Klein transmission at the edge of a graphene contact: what changes when the doping changes?

THE RESULT UNDER COMMENT. An electron in graphene meets an abrupt potential step. It is transmitted with probability

T = 2 cos θ1 cos θ2 / [1 + cos(θ1 + θ2)],

where θ1 and θ2 are the angles of the group velocity to the step normal, before and after the step.

THE QUESTION. A model metal contact dopes the graphene beneath it. The Fermi level lies ε1 = 0.1 eV above the Dirac point in the open channel (side 1) and ε2 = 0.3 eV above it under the metal (side 2). Both energies are assumed, as is the velocity v = 10⁶ m/s on both sides. The contact edge is W = 1000 nm wide. How does the conductance G of this n-n′ step respond when
(a) ε2 is doubled,
(b) ε1 is doubled,
(c) ε1 changes sign,
(d) both energies are doubled?

Premises: H = ħv(σx kx + σy ky) + V(x) in one valley, no valley mixing, ballistic motion, zero temperature, small bias, reservoirs that reflect nothing, and W large enough to replace the sum over transverse modes by an integral.

Comment 1, on "the angles"
Why velocity angles and not wavevector angles? Let n be the unit vector along the velocity and s the sign of ε. Then k = s|k|n, and the kinetic part of H becomes ε σ·n. Its eigenstate with energy ε is the spinor (1, e^{iθ}), whatever the sign of s. The sign enters through the conserved ky instead:

s1 k1 sin θ1 = s2 k2 sin θ2, with k = |ε|/(ħv).

Hence sin θ2 = η sin θ1, with η = ε1/ε2. An n-n′ step has η > 0, a p-n step η < 0. The transmitted wave must carry current away from the step, so θ2 lies between −π/2 and π/2.

Comment 2, on "matching"
H is of first order in ∂/∂x and V is finite, so the spinor is continuous and no condition on its derivative is added. The reflected wave has velocity angle π − θ1. With amplitudes r and t,

1 + r = t,
e^{iθ1} − r e^{−iθ1} = t e^{iθ2}.

Eliminating r gives t = 2 cos θ1 / (e^{−iθ1} + e^{iθ2}).

T is not |t|². The current along x is proportional to ψ†σxψ, which is 2 cos θ for the spinor above. Therefore T = |t|² cos θ2/cos θ1, and this is the stated result. At θ1 = 0 the angle θ2 is zero too, and T = 1 for any step height with ε1 and ε2 nonzero.

Comment 3, on "the conductance"
Take |η| ≤ 1, so that every channel mode finds a propagating partner under the metal. Spin and valley give a factor 4; the second valley has the Hamiltonian σyHσy and hence the same T. Integrating over ky from −k1 to k1 gives

G = (4e²/h)(k1W/π) τ(η), τ(η) = ∫ T cos θ1 dθ1 from 0 to π/2.

The factor k1W/π counts modes and τ is their mean transmission. Two checks: η = 1 means no step, T = 1 and τ = 1. The symmetric p-n step, η = −1, has θ2 = −θ1, T = cos²θ1 and τ = 2/3.

Comment 4, on the sign of a response
Invert the result:

1/T = (1 + 1/(cos θ1 cos θ2) − tan θ1 tan θ2)/2.

Its derivative with respect to θ2 is (sin θ2 − sin θ1)/(2 cos θ1 cos²θ2). For 0 < θ1 < π/2 and −1 ≤ η < 1 this is negative, and θ2 grows with η. So T grows with η at each such angle, and τ grows with it.

Comment 5, on the size of a response
Write c = cos θ1. To first order in η,

T ≈ 2c/(1 + c) + 2ηc(1 − c)/(1 + c).

Multiply by c, divide out the polynomials and use ∫ dθ/(1 + cos θ) = 1 from 0 to π/2. The result is a ruler for quick estimates:

τ ≈ (4 − π) + (8 − 5π/2) η.

For the four values of η needed below, it agrees with the full integral to within one per cent.

Compared with the full integral, the ruler stays close at the four marked values of η but lies clearly too high towards the symmetric p-n step, η = −1. Both curves show τ against η, the only parameter on which it depends. From left to right, the points on the full integral belong to change (c), change (a), the starting point together with change (d), and change (b).

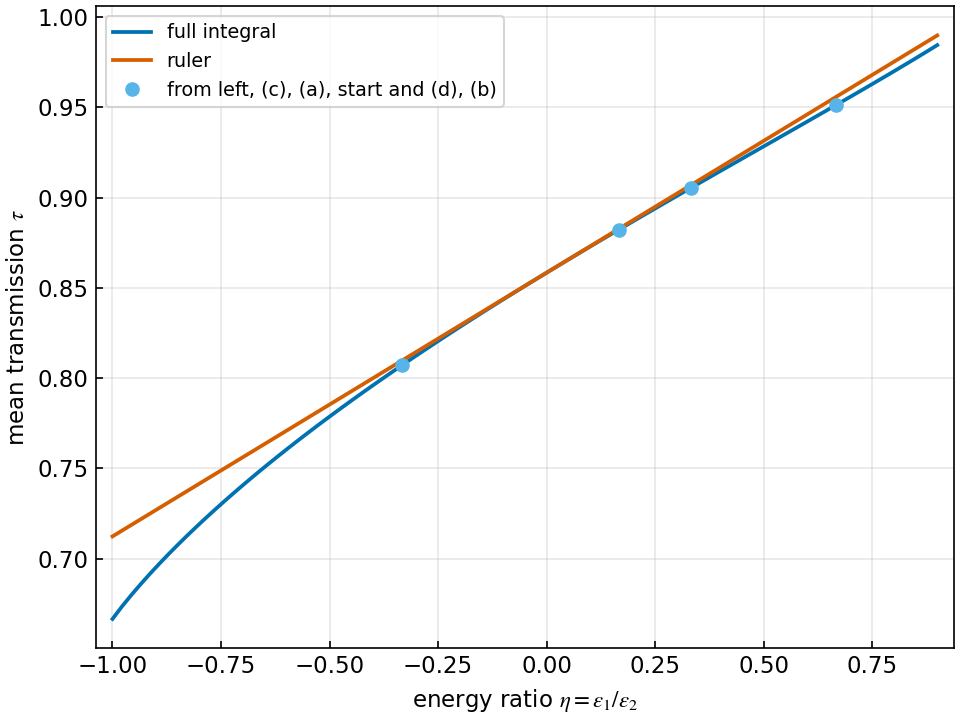

Comment 6, the starting point
Here η = 0.333. There are 48.4 channel modes per spin and valley, and the full integral gives τ = 0.905. Hence G = 175 e²/h.

Comment 7, change (a): ε2 rises to 0.6 eV
Reasoning: the metal side gains modes, which suggests a larger G. But ky is conserved, and the added modes have |ky| > k1, where the channel has no propagating state. The mode count in G stays put. Meanwhile η is halved, so τ falls. The ruler predicts a drop in G of 2.68 per cent.
Calculation: the full integral gives a drop of 2.56 per cent.
There is also a floor. As ε2 grows without limit, η → 0 and τ → 4 − π. Since τ is monotonic, no increase of ε2 from the starting point can cost more than 5.20 per cent.

Comment 8, change (b): ε1 rises to 0.2 eV
Reasoning: k1 doubles, and so does the number of modes. The two sides also become more alike: η doubles and τ rises. Both effects have the same sign, so G more than doubles. The ruler predicts a factor 2.11.
Calculation: the factor is 2.10.

Comment 9, change (c): ε1 becomes −0.1 eV
Reasoning: the channel is now p-type with the same k1, so the mode count is unchanged. But η reverses sign, and τ falls. The ruler predicts a drop in G of 10.7 per cent.
Calculation: the drop is 10.9 per cent.
The loss depends on angle. At normal incidence T stays at 1. At θ1 = 60° it falls from 0.779 to 0.554, because θ2 has changed sign.

Comment 10, change (d): both energies are doubled
Reasoning: the step ε2 − ε1 is twice as high, which suggests more reflection. But T depends on the energies through η alone, and η has not changed. At each angle T is the same, while k1 has doubled. G must double.
Calculation: the factor is 2.00.

ANSWER. G falls in (a) and (c), more than doubles in (b) and doubles in (d). Two questions settle each case: what happens to the smaller wavevector k1, and what happens to the signed ratio η? The height of the step by itself settles neither.